# Appendix A. Orthogonality and completeness of the Wigner rotation matrices

The elements of the Wigner matrices $D^j$ form an orthogonal basis of the square-integrable functions on the rotation group. Orthogonality is derived below from Schur's lemma and an invariant measure, and completeness from a positive kernel built out of the characters. The results are then applied to the Voigt average of the elastic constants of untextured iron.

## A.1 Premises and conventions

Rotations are active, Euler angles follow the $z$-$y$-$z$ convention, $\hbar=1$, and phases are those of Condon and Shortley. An asterisk denotes complex conjugation and a dagger the Hermitian adjoint. The following standard results are used without proof.

1. **Schur's lemma.** Let $D_1$ and $D_2$ be irreducible, finite-dimensional complex representations of a group, and let $D_1(h)A=AD_2(h)$ for all group elements $h$. Then $A=0$ if the representations are inequivalent, and $A$ is a multiple of the identity if $D_1=D_2$.
2. **Continuous functions on a sphere.** They are bounded and uniformly continuous, and they are dense among the square-integrable functions.
3. **Rotation of spherical harmonics.** For integer $j$ and a rotation matrix $R$, one has $Y_{jm}(R^{-1}\mathbf n)=\sum_{m'}Y_{jm'}(\mathbf n)D^j_{m'm}(R)$.

In terms of the Pauli matrices $\sigma_k$, an element of SU(2) is

$$
g=e^{-i\alpha\sigma_z/2}\,e^{-i\beta\sigma_y/2}\,e^{-i\gamma\sigma_z/2}
=\begin{pmatrix}a&-b^*\\ b&a^*\end{pmatrix},
\tag{A1}
$$

$$
a=e^{-i(\alpha+\gamma)/2}\cos\frac\beta2,\qquad
b=e^{i(\alpha-\gamma)/2}\sin\frac\beta2 .
\tag{A2}
$$

Since $|a|^2+|b|^2=1$, the group is the unit sphere in four real dimensions. The moduli of $a$ and $b$ fix $\beta$ in $[0,\pi]$. For $0<\beta<\pi$ their phases fix $\alpha+\gamma$ and $\alpha-\gamma$ modulo $4\pi$. The shifts of $(\alpha,\gamma)$ that leave $g$ unchanged are therefore generated by $(2\pi,2\pi)$ and $(0,4\pi)$, and the domain

$$
0\le\alpha<2\pi,\qquad 0\le\beta\le\pi,\qquad 0\le\gamma<4\pi
\tag{A3}
$$

covers SU(2) once, apart from the two circles $\beta=0$ and $\beta=\pi$, which have zero volume.

The relation $g\sigma_kg^\dagger=\sum_l\sigma_lR_{lk}(g)$ assigns to $g$ the rotation $R(g)=R_z(\alpha)R_y(\beta)R_z(\gamma)$, and each rotation comes from one pair $\pm g$. By (A2), the shift $\gamma\to\gamma+2\pi$ turns $g$ into $-g$. Hence SO(3) is covered once by the half of (A3) with $0\le\gamma<2\pi$, and a function on SO(3) is the same thing as a function on SU(2) with $f(-g)=f(g)$.

## A.2 The irreducible matrices

For $j=0,\tfrac12,1,\dots$, consider the homogeneous polynomials of degree $2j$ in the components of a complex row vector $z=(z_1,z_2)$. They form a space of dimension $2j+1$ with the basis

$$
e_m(z)=\frac{z_1^{\,j+m}z_2^{\,j-m}}{\sqrt{(j+m)!\,(j-m)!}},\qquad m=-j,\dots,j .
$$

Let $g$ act by sending a polynomial $P(z)$ to $P(zg)$. Acting first with $h$ and then with $g$ gives $P(zgh)$, so the matrices defined by

$$
e_m(zg)=\sum_{m'}e_{m'}(z)\,D^j_{m'm}(g)
\tag{A4}
$$

obey $D^j(gh)=D^j(g)D^j(h)$. Insert $zg=(az_1+bz_2,\,-b^*z_1+a^*z_2)$, expand both powers by the binomial theorem and collect the coefficient of $e_{m'}$. The result is

$$
D^j_{m'm}=N\sum_k\frac{a^{\,j+m-k}\,b^{\,k}\,(-b^*)^{\,k+m'-m}\,(a^*)^{\,j-m'-k}}{(j+m-k)!\;k!\;(k+m'-m)!\;(j-m'-k)!},
\tag{A5}
$$

where $N=\sqrt{(j+m')!\,(j-m')!\,(j+m)!\,(j-m)!}$ and $k$ runs over the integers for which no factorial has a negative argument. Each term has total degree $2j$, and by (A2) all terms carry the same dependence on $\alpha$ and $\gamma$. Therefore

$$
D^j_{m'm}(g)=e^{-im'\alpha}\,d^j_{m'm}(\beta)\,e^{-im\gamma},\qquad
D^j(-g)=(-1)^{2j}D^j(g),
\tag{A6}
$$

with $d^j$ real. In particular $D^0=1$ and $D^{1/2}(g)=g$. The matrices of integer $j$ are functions on SO(3), whereas those of half-integer $j$ take opposite values at $g$ and $-g$.

**Unitarity.** For two row vectors $z$ and $y$ the binomial theorem gives

$$
\sum_m e_m(z)\,e_m(y)^*=\frac{(zy^\dagger)^{2j}}{(2j)!}.
$$

The right side is unchanged when $z\to zg$ and $y\to yg$, because $gg^\dagger=1$. Inserting (A4) on the left and comparing coefficients of the independent monomials gives $D^j(g)D^j(g)^\dagger=1$, that is,

$$
D^j(g^{-1})=D^j(g)^\dagger .
\tag{A7}
$$

**Irreducibility.** Differentiating the action of $e^{-i\omega\sigma_k/2}$ at $\omega=0$ gives $-iJ_k$, where $J_z=\tfrac12(z_1\partial_1-z_2\partial_2)$, $J_+=J_x+iJ_y=z_1\partial_2$ and $J_-=J_x-iJ_y=z_2\partial_1$, with $\partial_k=\partial/\partial z_k$. On the basis,

$$
J_ze_m=m\,e_m,\qquad J_\pm e_m=\sqrt{(j\mp m)(j\pm m+1)}\;e_{m\pm1}.
$$

These are the angular momentum matrices with Condon–Shortley phases, so $D^j=e^{-i\alpha J_z}e^{-i\beta J_y}e^{-i\gamma J_z}$ is the Wigner matrix. A nonzero subspace invariant under the group is invariant under the generators and contains an eigenvector of $J_z$. Because the eigenvalues of $J_z$ are distinct, this eigenvector is a multiple of some $e_m$, and repeated application of $J_\pm$ produces the whole basis. Thus $D^j$ is irreducible. Representations with different $j$ have different dimensions and are inequivalent.

## A.3 The invariant measure

The line element on the sphere follows from (A2):

$$
ds^2=|da|^2+|db|^2=\tfrac14\left(d\alpha^2+d\beta^2+d\gamma^2+2\cos\beta\,d\alpha\,d\gamma\right).
$$

The square root of the determinant of this metric is $\tfrac18\sin\beta$. We take as the measure eight times the volume element of the sphere,

$$
d\mu(g)=\sin\beta\,d\alpha\,d\beta\,d\gamma .
\tag{A8}
$$

By (A1) the line element can also be written $ds^2=\tfrac12\operatorname{tr}(dg^\dagger dg)$. This trace is unchanged by multiplication of $g$ from either side with a fixed unitary matrix, and by $g\to g^\dagger=g^{-1}$. These maps are therefore isometries and preserve volume, so that for any integrable $f$ and any $h$ in the group

$$
\int f(hg)\,d\mu(g)=\int f(gh)\,d\mu(g)=\int f(g^{-1})\,d\mu(g)=\int f(g)\,d\mu(g).
\tag{A9}
$$

For a function with $f(-g)=f(g)$, the integral over SO(3) is half of that over SU(2), so (A9) holds on both groups. Their total volumes $\Omega$ and the values of $j$ that belong to them are as follows.

| Group | Range of $\gamma$ | Volume $\Omega$ | Allowed $j$ |
|---|---|---|---|
| SU(2) | $0\le\gamma<4\pi$ | $16\pi^2$ | $0,\tfrac12,1,\tfrac32,\dots$ |
| SO(3) | $0\le\gamma<2\pi$ | $8\pi^2$ | $0,1,2,\dots$ |

## A.4 Orthogonality

Choose either group, and let $j$ and $J$ be allowed values for it. For an arbitrary constant matrix $X$ with $2J+1$ rows and $2j+1$ columns, define

$$
A=\int D^J(g)\,X\,D^j(g^{-1})\,d\mu(g).
$$

Multiply from the left by $D^J(h)$ and substitute $g_1=hg$. Since $g^{-1}=g_1^{-1}h$ and the measure is invariant,

$$
D^J(h)A=\int D^J(g_1)\,X\,D^j(g_1^{-1})\,D^j(h)\,d\mu(g_1)=A\,D^j(h).
$$

By Schur's lemma, $A=0$ for $J\ne j$, and $A=\lambda\,\mathbb 1$ for $J=j$. In the second case the integrand has the trace $\operatorname{tr}X$ at every $g$, so that $(2j+1)\lambda=\Omega\operatorname{tr}X$.

Now let $X$ have a single nonzero entry, equal to 1, in row $M$ and column $m$. For $J=j$ its trace is $\delta_{mM}$. By (A7), the entry of $A$ in row $M'$ and column $m'$ is the integral of $D^J_{M'M}D^{j*}_{m'm}$. This gives the **orthogonality relation**

$$
\boxed{\;\int D^{j*}_{m'm}(g)\,D^J_{M'M}(g)\,\sin\beta\,d\alpha\,d\beta\,d\gamma
=\frac{\Omega}{2j+1}\,\delta_{jJ}\,\delta_{m'M'}\,\delta_{mM}\;}
\tag{A10}
$$

with $\Omega=8\pi^2$ on SO(3) and $\Omega=16\pi^2$ on SU(2).

The range of $\gamma$ has to match the allowed values of $j$. For $j=0$ and $J=M'=M=\tfrac12$, the integrand of (A10) is $a\sin\beta$. Over $0\le\gamma<2\pi$ the integrals in $\alpha$, $\beta$ and $\gamma$ would give $(-4i)\cdot\tfrac43\cdot(-4i)=-\tfrac{64}{3}$, whereas over $0\le\gamma<4\pi$ the integral in $\gamma$ vanishes, as (A10) requires.

Two special cases follow. For $M'=m'$ and $M=m$ the phases in (A6) cancel, the integrals over $\alpha$ and $\gamma$ contribute $\Omega/2$, and

$$
\int_0^\pi d^j_{m'm}(\beta)\,d^J_{m'm}(\beta)\,\sin\beta\,d\beta=\frac{2}{2j+1}\,\delta_{jJ}.
\tag{A11}
$$

Taking one of the two factors in (A10) to be $D^0=1$ gives the group average

$$
\frac1\Omega\int D^j_{m'm}(g)\,d\mu(g)=\delta_{j0}\,\delta_{m'0}\,\delta_{m0}.
\tag{A12}
$$

## A.5 Characters and a positive kernel

In this section the group is SU(2). Each $g$ has eigenvalues $e^{\mp i\theta}$, where $0\le\theta\le\pi$ and $\cos\theta=\tfrac12\operatorname{tr}g$, and is conjugate to the element with $\alpha=2\theta$ and $\beta=\gamma=0$. The character $\chi^j=\operatorname{tr}D^j$ is unchanged by conjugation, so it is a finite geometric sum:

$$
\chi^j(g)=\sum_{m=-j}^{j}e^{-2im\theta}=\frac{\sin(2j+1)\theta}{\sin\theta}.
\tag{A13}
$$

The values at $\theta=0$ and $\theta=\pi$ follow by continuity, and the sum shows that $|\chi^j|\le2j+1$. The product rule and (A7) give

$$
\chi^j(gg'^{-1})=\sum_{m',m}D^j_{m'm}(g)\,D^{j*}_{m'm}(g').
\tag{A14}
$$

If $g'$ has the parameters $a'$ and $b'$, the angle $\theta$ of $gg'^{-1}$ obeys $\cos\theta=\operatorname{Re}(aa'^*+bb'^*)$. This is the scalar product of two unit vectors in four dimensions, so $\theta(gg'^{-1})$ is the angular distance between $g$ and $g'$ on the sphere.

For $0\le t<1$ define the kernel

$$
K_t(g)=\frac1{16\pi^2}\sum_{j=0,\frac12,1,\dots}(2j+1)\,t^{2j}\,\chi^j(g).
\tag{A15}
$$

With $n=2j$, the terms of the sum are bounded by $(n+1)^2t^n$. The series therefore converges uniformly in $g$ and may be integrated term by term. To sum it, start from the geometric series

$$
\sum_{n=0}^\infty t^{n+1}\sin(n+1)\theta=\operatorname{Im}\frac{te^{i\theta}}{1-te^{i\theta}}=\frac{t\sin\theta}{Q},
\qquad Q=1-2t\cos\theta+t^2 .
$$

Divide by $\sin\theta$ and differentiate with respect to $t$, which is permitted inside the radius of convergence. The left side becomes the sum in (A15). The right side becomes $[Q-t(2t-2\cos\theta)]/Q^2=(1-t^2)/Q^2$. Hence

$$
K_t(g)=\frac1{16\pi^2}\,\frac{1-t^2}{(1-2t\cos\theta+t^2)^2}.
\tag{A16}
$$

This kernel has three properties.

- **It is positive**, by (A16).
- **It has unit integral.** By (A12), all terms of (A15) with $j>0$ integrate to zero, and the term $j=0$ integrates to 1.
- **It concentrates at the identity.** Fix $\theta_0$ with $0<\theta_0\le\pi/2$. For $\theta_0\le\theta\le\pi/2$ one has $Q=(t-\cos\theta)^2+\sin^2\theta\ge\sin^2\theta_0$, and for $\theta\ge\pi/2$ one has $Q\ge1$.

The last property gives the bound

$$
K_t(g)\le\frac{1-t^2}{16\pi^2\sin^4\theta_0}\qquad\text{for }\theta\ge\theta_0 .
\tag{A17}
$$

## A.6 Completeness

Let $f$ be continuous on SU(2), and define its coefficients and its smoothed version by

$$
f^j_{m'm}=\int D^{j*}_{m'm}(g)\,f(g)\,d\mu(g),\qquad
f_t(g)=\int K_t(gg'^{-1})\,f(g')\,d\mu(g').
\tag{A18}
$$

Inserting (A15) and (A14) and integrating term by term gives the uniformly convergent series

$$
f_t(g)=\sum_j t^{2j}\,\frac{2j+1}{\Omega}\sum_{m',m}f^j_{m'm}\,D^j_{m'm}(g),
\tag{A19}
$$

with $\Omega=16\pi^2$. By (A9), the integral of $K_t(gg'^{-1})$ over $g'$ equals 1 for every $g$, so that

$$
f_t(g)-f(g)=\int K_t(gg'^{-1})\,[f(g')-f(g)]\,d\mu(g').
$$

Given $\epsilon>0$, uniform continuity supplies a $\theta_0$, independent of $g$, such that $|f(g')-f(g)|<\epsilon$ whenever the angular distance is below $\theta_0$. That region contributes at most $\epsilon$ to the modulus of the integral, because the kernel is positive and has unit integral. In the remaining region, whose volume is at most $16\pi^2$, the bracket is bounded by $2\max|f|$ and the kernel by (A17). Together,

$$
|f_t(g)-f(g)|\le\epsilon+2\max|f|\;\frac{1-t^2}{\sin^4\theta_0}.
$$

The second term tends to zero as $t\to1$, and $\epsilon$ is arbitrary. Therefore $f_t\to f$ uniformly on SU(2).

The peak of the kernel at the identity grows higher and narrower as $t$ increases, while its tail sinks, so that $f_t(g)$ draws on an ever smaller neighbourhood of $g$. The figure shows (A16) on a logarithmic scale against the angular distance $\theta$ for $t=\tfrac14$, $\tfrac12$, $\tfrac34$ and $\tfrac{9}{10}$, together with the constant $K_0=1/\Omega$. Each of these kernels is positive and has unit integral over SU(2).

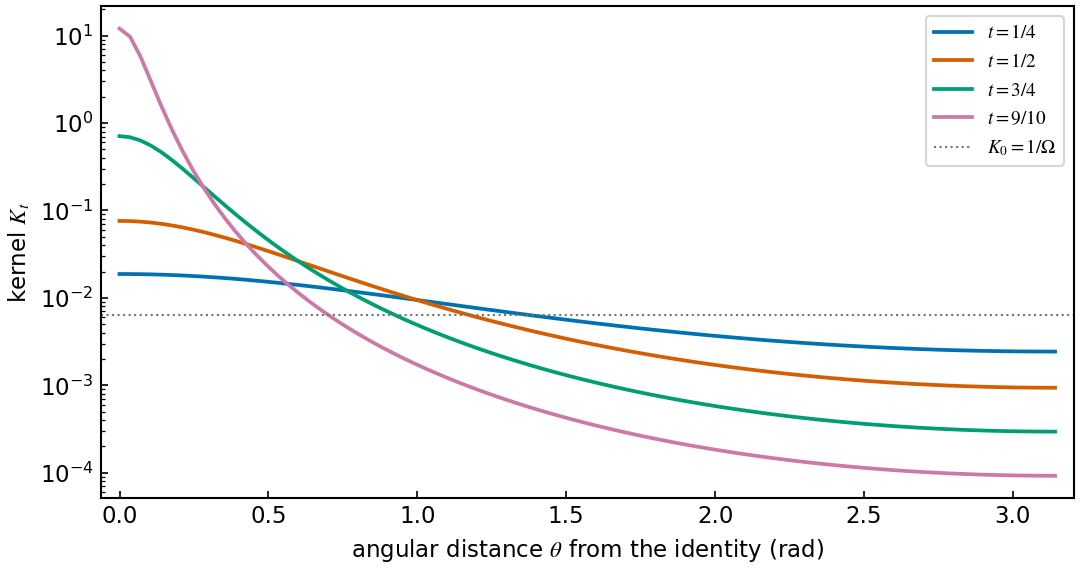

**Passage to SO(3).** Suppose that $f(-g)=f(g)$. By (A6), the two halves of the range of $\gamma$ cancel in $f^j_{m'm}$ for half-integer $j$ and contribute equally for integer $j$. Each surviving coefficient is twice the corresponding integral over SO(3), and this factor turns $1/(16\pi^2)$ into $1/(8\pi^2)$. Thus (A19) and its uniform limit hold on SO(3) with integer $j$, with $\Omega=8\pi^2$, and with coefficients integrated over SO(3). The kernel on that group is $K_t(g)+K_t(-g)$.

Define the delta distribution of either group by $\int\delta(g,g')f(g')\,d\mu(g')=f(g)$. The limit just proved is the **Peter–Weyl completeness relation**

$$
\boxed{\;\sum_j\frac{2j+1}{\Omega}\,\chi^j(gg'^{-1})
=\sum_j\sum_{m',m}\frac{2j+1}{\Omega}\,D^j_{m'm}(g)\,D^{j*}_{m'm}(g')=\delta(g,g')\;}
\tag{A20}
$$

with integer $j$ and $\Omega=8\pi^2$ on SO(3), and with integer and half-integer $j$ and $\Omega=16\pi^2$ on SU(2). The sum is understood as follows: insert $t^{2j}$, integrate against a continuous function, and let $t\to1$ from below. In the interior of the Euler domain, (A8) gives

$$
\delta(g,g')=\frac{\delta(\alpha-\alpha')\,\delta(\beta-\beta')\,\delta(\gamma-\gamma')}{\sin\beta}.
$$

**Square-integrable functions.** Truncating (A19) shows that a continuous function can be approximated uniformly, and hence in the mean square, by finite combinations of the $D^j_{m'm}$. By premise 2, such combinations then approximate any square-integrable $f$ in the mean square. Among the combinations with $j\le j_{\max}$, the orthogonal projection of $f$ has the smallest mean-square error, and (A10) fixes its coefficients. The error of the projection therefore tends to zero as $j_{\max}\to\infty$, which gives

$$
f=\sum_j\frac{2j+1}{\Omega}\sum_{m',m}f^j_{m'm}D^j_{m'm},\qquad
\int|f|^2\,d\mu=\sum_j\frac{2j+1}{\Omega}\sum_{m',m}\left|f^j_{m'm}\right|^2 .
\tag{A21}
$$

The first series converges in the mean square, and the second follows from it by (A10).

## A.7 Illustration: Voigt average for untextured iron

**Model.** The polycrystal consists of linearly elastic cubic grains with identical single-crystal constants. A grain of orientation $g$ has its cube axes $\mathbf c_k$ along the images of the specimen axes under $R(g)$. The volume fraction of grains in $d\mu(g)$ is $w(g)\,d\mu(g)$, where $w$ is square-integrable and has unit integral over SO(3); angular brackets denote averages with this weight. The Voigt premise is that all grains carry the same strain. The mean stress is then that strain contracted with the mean stiffness tensor, $C^{\mathrm V}=\langle C(g)\rangle$.

An untextured specimen has $w=1/(8\pi^2)$, and by (A12) all $\langle D^j_{m'm}\rangle$ with $j\ge1$ vanish. The converse follows from completeness. The coefficients of $w$ are $w^j_{m'm}=\langle D^j_{m'm}\rangle^*$, and if they vanish for all $j\ge1$, then (A21) leaves $w=1/(8\pi^2)$.

**Stiffness of one grain.** With $C_{11}=C_{1111}$, $C_{12}=C_{1122}$ and $C_{44}=C_{2323}$ in the crystal frame, the cubic stiffness tensor in the specimen frame is

$$
C_{pqrs}(g)=C_{12}\,\delta_{pq}\delta_{rs}+C_{44}\,(\delta_{pr}\delta_{qs}+\delta_{ps}\delta_{qr})+H\,T_{pqrs}(g),
\tag{A22}
$$

$$
H=C_{11}-C_{12}-2C_{44},\qquad T_{pqrs}=\sum_{k=1}^3c_{kp}\,c_{kq}\,c_{kr}\,c_{ks}.
$$

The tensor $T$ is totally symmetric, so it is determined by its quartic form $T_g(\mathbf n)=\sum_k(\mathbf c_k\cdot\mathbf n)^4$ on unit vectors $\mathbf n$. For the unrotated crystal, with polar angles $\vartheta$ and $\varphi$ of $\mathbf n$,

$$
n_x^4+n_y^4+n_z^4=\cos^4\vartheta+\tfrac14(3+\cos4\varphi)\sin^4\vartheta
=\tfrac35+\tfrac25P_4(\cos\vartheta)+\tfrac14\sin^4\vartheta\cos4\varphi ,
$$

where $P_4(u)=(35u^4-30u^2+3)/8$. The harmonics that occur are given by $\sqrt{4\pi/9}\,Y_{40}=P_4(\cos\vartheta)$ and $\sqrt{4\pi/9}\,Y_{4,\pm4}=(\sqrt{70}/16)\sin^4\vartheta\,e^{\pm4i\varphi}$. Rotating the crystal replaces $\mathbf n$ by $R^{-1}\mathbf n$, so premise 3 gives

$$
T_g(\mathbf n)=\frac35+\frac25\sqrt{\frac{4\pi}{9}}\sum_{m',m}Y_{4m'}(\mathbf n)\,D^4_{m'm}(g)\,v_m ,
\tag{A23}
$$

with $v_0=1$, $v_{\pm4}=\sqrt{5/14}$ and all other $v_m$ zero. The orientation distribution thus enters the Voigt average through its coefficients with $j=4$.

**Mean stiffness.** In the untextured specimen these coefficients vanish and $\langle T_g(\mathbf n)\rangle=\tfrac35$. The totally symmetric tensor with this quartic form is $\tfrac15(\delta_{pq}\delta_{rs}+\delta_{pr}\delta_{qs}+\delta_{ps}\delta_{qr})$. Substitution in (A22) gives

$$
C^{\mathrm V}_{11}=C_{11}-\tfrac25H,\qquad
C^{\mathrm V}_{12}=C_{12}+\tfrac15H,\qquad
C^{\mathrm V}_{44}=C_{44}+\tfrac15H .
\tag{A24}
$$

These constants satisfy the isotropy condition $C^{\mathrm V}_{11}-C^{\mathrm V}_{12}=2C^{\mathrm V}_{44}$. The bulk modulus $B=(C^{\mathrm V}_{11}+2C^{\mathrm V}_{12})/3$, the shear modulus $G=C^{\mathrm V}_{44}$ and Young's modulus $E$ of the isotropic aggregate are

$$
B=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad E=\frac{9BG}{3B+G}.
\tag{A25}
$$

**Spread among the grains.** Under a uniaxial strain along the specimen axis $z$, the normal stress along $z$ in a grain is the strain times $L(g)=C_{3333}(g)$. Since $\sqrt{4\pi/9}\,Y_{4m'}(\hat{\mathbf z})=\delta_{m'0}$, equations (A22) to (A24) give

$$
L(g)-C^{\mathrm V}_{11}=\tfrac25H\sum_mv_m\,D^4_{0m}(g).
$$

On averaging the squared modulus, (A10) removes the cross terms and gives each diagonal term the factor $1/(2j+1)=\tfrac19$. With $\sum_mv_m^2=\tfrac{12}{7}$, the variance of $L$ is

$$
s_L^2=\frac{4H^2}{25}\cdot\frac19\cdot\frac{12}{7},\qquad\text{so that}\qquad s_L=\frac{4|H|}{5\sqrt{21}} .
\tag{A26}
$$

**Numbers.** For body-centred cubic iron at 300 K, the compiled values listed by Sha (2006) are $C_{11}$ = 232.2 GPa, $C_{12}$ = 135.6 GPa and $C_{44}$ = 117 GPa. They give $H$ = −137 GPa, and equations (A24) to (A26) yield the following values for the untextured Voigt aggregate.

| Quantity | Value (GPa) |
|---|---|
| $C^{\mathrm V}_{11}$ | 287 |
| $C^{\mathrm V}_{12}$ | 108 |
| Shear modulus $G=C^{\mathrm V}_{44}$ | 89.5 |
| Bulk modulus $B$ | 168 |
| Young's modulus $E$ | 228 |
| Standard deviation $s_L$ | 24.0 |

Under a common uniaxial strain, the normal stress along the strain axis therefore varies among the iron grains of this model with a standard deviation of 8.4 % of its mean.